Put a polar molecule in an electric field, and most of us expect its dipole to swing toward the field, its energy to fall, and a stronger field to do more of the same. That is right for the lowest rotational level. It fails for many of the levels above it, and a plot of orientation against field strength shows where, and at what cost in energy.

The example is a rigid linear rotor in a static field, solved numerically for the level that starts as $J=1$, $M=0$: one unit of rotational quantum number, with no angular momentum along the field. The vertical axis is the average of $\cos\theta$, where $\theta$ is the angle between dipole and field. The horizontal axis is $\omega=\mu E/B$, which compares the dipole's interaction with the field ($\mu E$) to the rotational constant $B$.

**Step 1: read the sign.** Start at the left end of the thick yellow curve and follow it away from zero. Its direction tells you which way the dipole turns first.

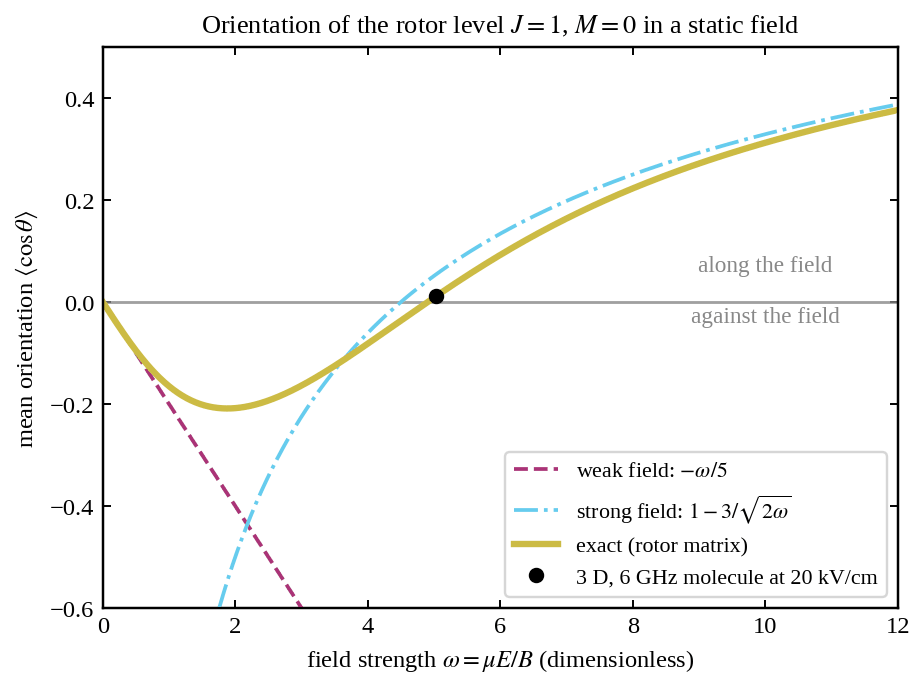

It turns against the field. A weak field mixes this level with its two neighbours, $J=0$ below and $J=2$ above, and each neighbour pushes it away in energy. The lower one is closer and couples slightly more strongly, so the net push is upward. A level that rises in a field has its average dipole pointing the wrong way.

**Step 2: read the height as a slope.** For an energy $W$,

$$\frac{d(W/B)}{d\omega}=-\langle\cos\theta\rangle .$$

Wherever the yellow curve lies below the grey line, the energy is still climbing, even where the curve itself has turned upward. Past the bottom of the trough, the energy climbs more slowly, but it climbs.

The place where yellow meets grey is therefore the top of the energy curve. The average orientation there is the same as with no field at all, yet the level is as far above its field-free energy as it will ever get.

**Step 3: read the area as an energy.** Adding up the slope gives the total shift. Use the tick marks to draw boxes 2 wide and 0.2 high, each worth $2\times0.2=0.4$ in units of $B$. The trough between the curve and the grey line fills about one and a half of them, so the level has risen by roughly $0.6\,B$.

To bring it back down, the area above the line must match the trough. Try stopping at $\omega=9$. The region is then close to a triangle about 4 wide and 0.27 high, with area $\tfrac12\times4\times0.27\approx0.54$. The curve bulges above the triangle's sloping side, which brings the total to about 0.6. Only near $\omega=9$, then, does the level regain its field-free energy, long after the dipole has begun to point along the field.

**Step 4: use the limiting curves with care.** The magenta line describes the weak-field start, and the light-blue curve describes a molecule rocking about the field direction. Their opposite signs at the two ends already require a crossing of zero somewhere between.

Light blue also meets yellow inside the trough, but follow the two onward: they separate again before drawing together at the right. Meeting at a point is not the same as being a good approximation. For that, look for curves that stay close.

**Step 5: turn it into an experiment.** In a non-uniform field, a molecule that stays in this level is pushed toward lower energy. Left of the zero crossing, that means toward weaker field; right of it, toward stronger field. The black dot marks a model molecule with round parameters (3 D, 6 GHz) at 20 kV/cm. See which side of the crossing it sits on, and how narrowly. A device meant to hold such molecules where the field is weakest would lose its grip on this level just below that field strength: raising the field further would start to pull them the other way.

So when you meet a plot of this type, take the sign for the direction of the force, the zero for the energy's turning point, and the area for the shift. "Along the field" is where this level ends up, not where it begins.